## Independence of drift and initial resistance in the fixed-threshold misread probability

A cell is programmed to a low-resistance level and read once, at time $t>t_0$, against a fixed threshold $R_\mathrm{th}$. It is misread if $R(t)>R_\mathrm{th}$. Its resistance follows $R(t)=R_0(t/t_0)^\nu$, where $R_0$ is the resistance at $t_0$ and $\nu$ is constant in time but differs from cell to cell. With $l=\ln(t/t_0)$, the signed distance from the threshold is

$$
y=\ln\frac{R(t)}{R_\mathrm{th}}=\ln\frac{R_0}{R_\mathrm{th}}+\nu l .
$$

The initial term is Gaussian with mean $-d$ and standard deviation $s_0>0$. The exponent $\nu$ is Gaussian with mean $m$ and standard deviation $s>0$. All logarithms are natural. If the two variables are independent, the misread probability is

$$
P_0=Q(z),\qquad z=\frac{d-ml}{\sqrt{s_0^2+s^2l^2}},\qquad
Q(z)=\int_z^\infty\varphi(v)\,dv,\qquad \varphi(v)=\frac{e^{-v^2/2}}{\sqrt{2\pi}} .
$$

The assumption examined here is the independence of $\nu$ and $R_0$.

### Where independence enters

The mean of $y$ is $-d+ml$ whether or not the variables are independent. Independence enters in the variance, where it removes the covariance term, and it ensures that the sum of the two Gaussian variables is Gaussian.

To drop it while leaving both individual distributions unchanged, let the pair be jointly Gaussian with correlation coefficient $\rho$, $|\rho|<1$. With independent standard Gaussian variables $u$ and $v$,

$$
\ln\frac{R_0}{R_\mathrm{th}}=-d+s_0u,\qquad
\nu=m+s\left(\rho u+\sqrt{1-\rho^2}\,v\right).
$$

For $\rho>0$, cells that start with a higher resistance have a higher mean drift exponent. Substitution gives

$$
y=-(d-ml)+(s_0+\rho sl)\,u+sl\sqrt{1-\rho^2}\,v ,
$$

so $y$ is still Gaussian, with variance

$$
(s_0+\rho sl)^2+s^2l^2(1-\rho^2)=s_0^2+s^2l^2+2\rho s_0sl .
$$

Define the weight

$$
w=\frac{s_0sl}{s_0^2+s^2l^2}=\frac{r}{1+r^2},\qquad r=\frac{sl}{s_0}.
$$

The misread probability then becomes

$$
P(\rho)=Q\!\left(\frac{z}{\sqrt{1+2w\rho}}\right).
$$

Since $(1-r)^2\ge0$, the weight obeys $0<w\le\tfrac12$, with the maximum at $r=1$, where drift and programming contribute equal spreads. The square root is therefore real and positive for every $|\rho|<1$.

### The first correction

For small $\rho$,

$$
\frac{z}{\sqrt{1+2w\rho}}=z-zw\rho+\tfrac32zw^2\rho^2+O(\rho^3).
$$

With $Q'(z)=-\varphi(z)$ and $Q''(z)=z\varphi(z)$, the expansion of $P$ is

$$
P(\rho)=Q(z)+\rho\,w\,z\,\varphi(z)+\tfrac12\rho^2w^2z(z^2-3)\,\varphi(z)+O(\rho^3).
$$

The first correction, relative to the independent result, is

$$
\frac{\Delta P_1}{P_0}=\rho\,w\,\frac{z\,\varphi(z)}{Q(z)} .
$$

It has the sign of $\rho$ as long as $d>ml$. It vanishes at $t=t_0$, where no drift has occurred, and at $d=ml$, where the mean of $y$ lies on the threshold and $P=\tfrac12$ for every $\rho$.

The same term follows from counting the cells that correlation carries across the threshold. To first order in $\rho$, correlation shifts each cell by $\rho slu$. The density of $y$ at the threshold is $\varphi(z)/\sqrt{s_0^2+s^2l^2}$ in the independent case. Cells found there have the mean initial deviation

$$
\langle u\rangle_{y=0}=\frac{s_0(d-ml)}{s_0^2+s^2l^2}.
$$

The product of density and mean shift is $\rho wz\varphi(z)$, as before. The correction is thus set by the cells at the threshold, whose initial resistance is above average when $d>ml$.

A lower bound shows how the tail amplifies a weak correlation. For $z>0$,

$$
Q(z)<\int_z^\infty\frac vz\,\varphi(v)\,dv=\frac{\varphi(z)}z ,
$$

and hence, for $\rho>0$, $\Delta P_1/P_0>\rho wz^2$. At fixed $w$ and $\rho$, this bound grows as the square of the margin measured in standard deviations.

### Size after ten years

Consider a model of a projected Sb₂Te₃-based cell with $m=$ 0.005, $s=$ 0.002 and $d=$ 0.4, read after 10 years of 365.25 days each. The reference time $t_0=$ 1 s, the initial spread $s_0=$ 0.08 and the correlation magnitude $|\rho|=$ 0.1 are assumed. The results below belong to this model.

The logarithmic time is $l=$ 19.6. Mean drift uses up $ml=$ 0.0978 of the initial distance and leaves $d-ml=$ 0.302. The drift spread is $sl=$ 0.0391, which gives $r=$ 0.489, $w=$ 0.395 and $z=$ 3.39. The independent result is $P_0=$ 3.46 × 10⁻⁴.

For positive correlation, the first correction is $\Delta P_1=$ 1.69 × 10⁻⁴, or 48.9 percent of $P_0$. The table compares the expansion with the full jointly Gaussian formula. Changes are relative to $P_0$.

| $\rho$ | Full $P(\rho)$ | First-order change (%) | Change through second order (%) | Full change (%) |
|---:|---:|---:|---:|---:|
| −0.1 | 2.04 × 10⁻⁴ | −48.9 | −40.7 | −41.1 |
| +0.1 | 5.45 × 10⁻⁴ | 48.9 | 57.1 | 57.5 |

Here $z^2>3$, so the second-order term is positive for either sign of $\rho$. It strengthens the increase for positive correlation and weakens the decrease for negative correlation.

$\rho$ is varied in the plot of the misread probability relative to $P_0$, with $z=$ 3.39 and $w=$ 0.395 held fixed. The first-order line lies below the full curve for either sign of $\rho$ and even becomes negative at the strongest negative correlations shown. Including the second-order term brings the expansion much closer to the full result.

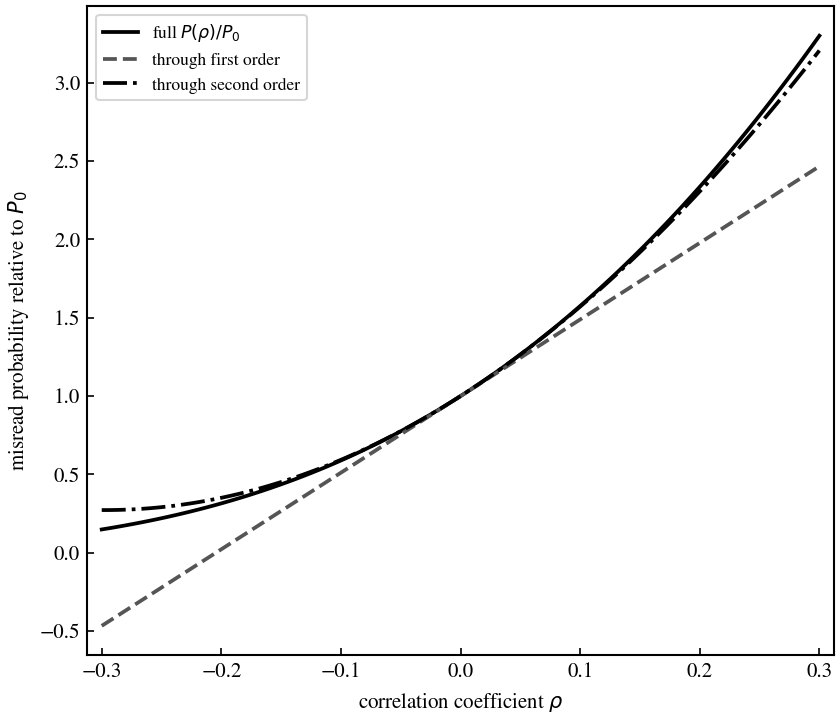

The underlying change in the drift exponent is much smaller in relative terms. For $\rho=$ 0.1, a cell starting one standard deviation above the mean has its mean exponent raised by $\rho s=$ 2.00 × 10⁻⁴, which is 4 percent of $m$. The cells at the threshold, however, have a mean initial deviation of 3.05 standard deviations in the independent case, and the misread probability responds to their shift.

### Consequence for the margin

To restore the independent misread probability at the same read time, the remaining distance must grow in proportion to the standard deviation of $y$. The required increase in $d$ is

$$
\Delta d=(d-ml)\left(\sqrt{1+2w\rho}-1\right)=(d-ml)\,w\rho+O(\rho^2).
$$

For $\rho=$ 0.1 the full expression gives $\Delta d=$ 0.0117, or 2.93 percent of the original distance.

The correlation that doubles the misread probability follows from the full formula. If $z_2$ is defined by $Q(z_2)=2P_0$, then

$$
\rho_2=\frac{(z/z_2)^2-1}{2w}.
$$

In this model $z_2=$ 3.20 and $\rho_2=$ 0.159. A correlation of this size doubles the number of misreads expected from the independent formula, although the separate distributions of initial resistance and drift exponent are unchanged.